## Strain-controlled dissociation width of a 60° misfit dislocation

A 60° dislocation gliding on an inclined {111} plane of a (001) film is split into two Shockley partials with an intrinsic stacking fault between them. Biaxial stress drives the two partials with unequal forces, so it changes their separation $d$. The task is to find $d$ in a tensile Si$_{1-y}$C$_y$ film on Si(001) with $y$ = 0.015.

### Premises and conventions

- The film carries a uniform biaxial stress $\sigma_{xx}=\sigma_{yy}=s$, with $s>0$ in tension and all other components zero.
- The glide plane is (111) with unit normal $\mathbf n=[111]/\sqrt3$. The dislocation line is straight and runs along $[1\bar10]$, which lies in both (111) and (001).
- Both partials lie in the film and move. Each has speed $v=mf$, where $f$ is its net glide force per unit length and $m$ is the same mobility for both. Forces count as positive in the direction of advance.
- The partials repel with a force per length $K/d$, and the fault, of energy $\gamma$ per area, pulls them together with a force per length $\gamma$. Image forces and all further forces are left out.
- Slip geometry is that of the undistorted cubic cell with lattice parameter $a$.

**Order of the partials.** Let $\mathbf u$ be the displacement of the crystal on the $+\mathbf n$ side relative to the other side. The lateral shift from one (111) layer to the next is the projection of $\tfrac a2[110]$ on the plane, which is $\tfrac a6[11\bar2]$. A further shift by this vector turns the stacking ABCABC into ABC|BCA, an intrinsic fault. The opposite shift puts like layers on top of each other. The leading partial therefore has $\mathbf u$ equal to $\tfrac a6[11\bar2]$ or to one of its equivalents $\tfrac a6[1\bar21]$ and $\tfrac a6[\bar211]$.

**Driving forces.** The stress does work $\mathbf u\cdot\boldsymbol\sigma\mathbf n=s(u_x+u_y)/\sqrt3$ per slipped area, and this is the glide force per length. In tension it is positive for the first of the three leading vectors and negative for the other two. The leading partial is thus the 90° partial, and a 30° partial follows:

$$\mathbf u_L=\frac a6[11\bar2],\qquad \mathbf u_T=\frac a6[\bar12\bar1],\qquad \mathbf u_L+\mathbf u_T=\frac a2[01\bar1].$$

Their driving forces are

$$F_L=\frac{sa}{3\sqrt3},\qquad F_T=\frac{sa}{6\sqrt3},\qquad \Delta F=F_L-F_T=\frac{sa}{6\sqrt3}.$$

**Repulsion.** In isotropic elasticity with shear modulus $\mu$ and Poisson ratio $\nu$, two parallel dislocations on one glide plane repel with

$$\frac Kd=\frac{\mu}{2\pi d}\left(b_{L}^{s}b_{T}^{s}+\frac{b_{L}^{e}b_{T}^{e}}{1-\nu}\right),$$

where $s$ and $e$ as superscripts denote screw and edge components. The 90° partial has no screw component and an edge component $a/\sqrt6$. The 30° partial has an edge component of half that length, in the same direction. Hence

$$K=\frac{\mu a^2}{24\pi(1-\nu)}.$$

### An attempt that is wrong

**The following argument contains an error, and its result is false.**

> The stress pulls the leading partial forward more strongly than the trailing one. The excess $\Delta F$ stretches the pair, and so does the repulsion $K/d$. The fault tension $\gamma$ closes it. At the stationary width the stretching and closing forces balance:
>
> $$\frac Kd+\Delta F=\gamma .$$
>
> With $\Delta F=sa/(6\sqrt3)$ this gives
>
> $$\frac{K}{d_w}=\gamma-\frac{sa}{6\sqrt3}\qquad\text{(wrong)},$$
>
> and the separation diverges at $s=6\sqrt3\,\gamma/a$ (wrong).

The sign of the stress effect is right, the dimensions agree, and at $s=0$ the width reduces to $K/\gamma$. None of these checks exposes the error.

### The symptom

A stationary width requires equal speeds, and with equal mobilities this means equal net forces. Put $K/d_w=\gamma-\Delta F$ into the force on each partial:

$$f_L=F_L+\frac K{d_w}-\gamma=F_L-\Delta F=F_T,$$

$$f_T=F_T-\frac K{d_w}+\gamma=F_T+\Delta F=F_L.$$

The two net forces have changed places. Since $F_T=F_L/2$, the trailing partial moves twice as fast as the leading one. The width then changes at the rate

$$\dot d=m(f_L-f_T)=-m\,\Delta F<0,$$

so the pair closes up from the very separation that was claimed to be stationary.

### The faulty line

The error is in the line $K/d+\Delta F=\gamma$. Its term $\Delta F$ is a difference between the forces on two partials, whereas $K/d$ and $\gamma$ are forces on one partial. The internal forces act on the two partials in opposite directions. In the difference of the net forces they therefore appear twice:

$$f_L-f_T=\Delta F+2\left(\frac Kd-\gamma\right).$$

The attempt took the full difference of the driving forces but counted the internal forces once.

The faulty width does belong to a different problem. With unequal mobilities $m_L$ and $m_T$, the condition $m_Lf_L=m_Tf_T$ gives

$$\frac Kd=\gamma-\frac{m_LF_L-m_TF_T}{m_L+m_T}.$$

For $F_T=F_L/2$ the fraction equals $\Delta F$ when $m_T=m_L/2$. The faulty line thus describes a leading partial twice as mobile as the trailing one, contrary to the premise.

### The mended derivation

Write the equation of motion for each partial:

$$\frac{v_L}{m}=F_L+\frac Kd-\gamma,\qquad \frac{v_T}{m}=F_T-\frac Kd+\gamma .$$

Setting $v_L=v_T$ gives $K/d-\gamma=-(F_L-F_T)/2$, and therefore

$$\boxed{\frac Kd=\gamma-\frac{\Delta F}{2}=\gamma-\frac{sa}{12\sqrt3}}$$

With $\phi$ the angle between (111) and (001), $\cos\phi=1/\sqrt3$ and $\sin\phi=\sqrt{2/3}$, so the stress term can also be written $sa\sin\phi/(12\sqrt2)$.

Adding the two equations removes the internal forces and gives the common speed

$$v=\frac m2(F_L+F_T)=\frac{m\,sa}{4\sqrt3}.$$

**Check by work.** Widen the fault by $\delta$ while the midpoint of the pair stays fixed in the moving frame. The leading partial advances by $\delta/2$ and the trailing one recedes by $\delta/2$. The stress then does the work $(F_L-F_T)\delta/2$, which contains the factor one half. The width accordingly minimises

$$U(d)=-K\ln\frac d{d_0}+\left(\gamma-\frac{\Delta F}2\right)d,\qquad d_0=\frac K\gamma,$$

and $U'(d)=0$ returns the boxed result.

**Stability and divergence.** The equations of motion give $\dot d/m=-2U'(d)$. Since $U''=K/d^2>0$, a small deviation from the stationary width decays. Define

$$s^*=\frac{12\sqrt3\,\gamma}{a},\qquad x=\frac s{s^*},\qquad d=\frac{d_0}{1-x}.$$

Tension widens the fault, and $d$ diverges as $s$ rises to $s^*$. For $s\ge s^*$ the rate $\dot d$ is positive at every finite $d$, so no stationary width exists.

**Compression.** For $s<0$ the positive driving force selects a 30° leading partial, for example $\mathbf u_L=\tfrac a6[1\bar21]$, followed by $\mathbf u_T=-\tfrac a6[11\bar2]$. Then $F_L=-sa/(6\sqrt3)$ and $F_T=-sa/(3\sqrt3)$, so again $F_L-F_T=sa/(6\sqrt3)$. The boxed formula holds for both signs of $s$, and compression narrows the fault.

### Size of the error in the Si$_{1-y}$C$_y$ film

The model film has the elastic constants of silicon, an assumption for the alloy: $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa (compiled values, Oses 2018). Three further parameters are assumed: a lattice parameter $a$ = 0.543 nm, a fault energy $\gamma$ = 0.06 J/m², and a misfit strain $\varepsilon=\kappa y$ with $\kappa$ = 0.35. The results below are those of this model.

With a free surface, $\sigma_{zz}=0$ fixes the normal strain at $-2C_{12}\varepsilon/C_{11}$, and the in-plane stress is

$$s=M\varepsilon,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

This gives $M$ = 180 GPa and $s$ = 0.946 GPa. For the repulsion, the isotropic constants are taken as Voigt averages:

$$\mu=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad B=\frac{C_{11}+2C_{12}}3,\qquad \nu=\frac{3B-2\mu}{2(3B+\mu)}.$$

They are $\mu$ = 68.0 GPa and $\nu$ = 0.218, so that $K$ = 3.40 × 10⁻¹⁰ N and the width without stress is $d_0$ = 5.67 nm. The driving forces are $F_L$ = 0.0989 N/m and $F_T$ = 0.0494 N/m.

| Quantity | Mended | Faulty |
|---|---|---|
| $K/d$ (N/m) | 0.0353 | 0.0106 |
| Width (nm) | 9.64 | 32.2 |
| Net force on leading partial (N/m) | 0.0742 | 0.0494 |
| Net force on trailing partial (N/m) | 0.0742 | 0.0989 |
| Stress at divergence (GPa) | 2.30 | 1.15 |
| Carbon fraction at divergence | 0.0364 | 0.0182 |

The last row follows from $s=M\kappa y$ with $M$ and $\kappa$ held constant.

Net force per unit length on each partial is plotted against the separation $d$, with the carbon fraction fixed at $y$ = 0.015, the stress at $s$ = 0.946 GPa and the fault energy at $\gamma$ = 0.06 J/m². The two curves cross at the mended width of 9.64 nm: at smaller separations the leading partial feels the larger force and the pair widens, at larger ones the trailing partial does and the pair closes up. The faulty width of 32.2 nm lies in the closing range, where the forces are unequal.

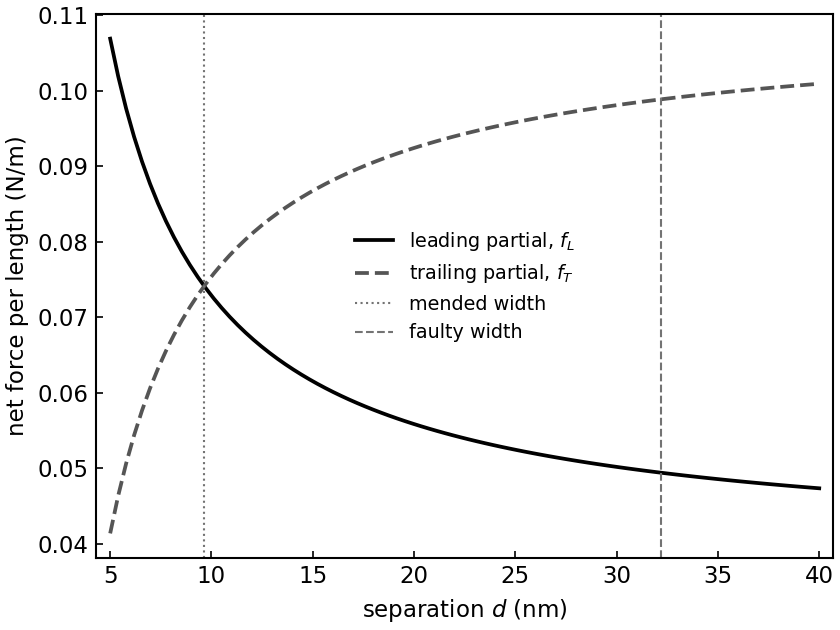

The faulty width exceeds the mended one by the factor

$$\frac{d_w}{d}=\frac{1-x}{1-2x}.$$

Here $x$ = 0.412, and the factor is 3.34. Halving a force term thus changes the width by more than a factor of two, because the faulty denominator $1-2x$ lies closer to zero. At $s=s^*/2$ the faulty width diverges, while the mended width is twice $d_0$. Between $s^*/2$ and $s^*$ the faulty formula denies a stationary width that the equations of motion provide.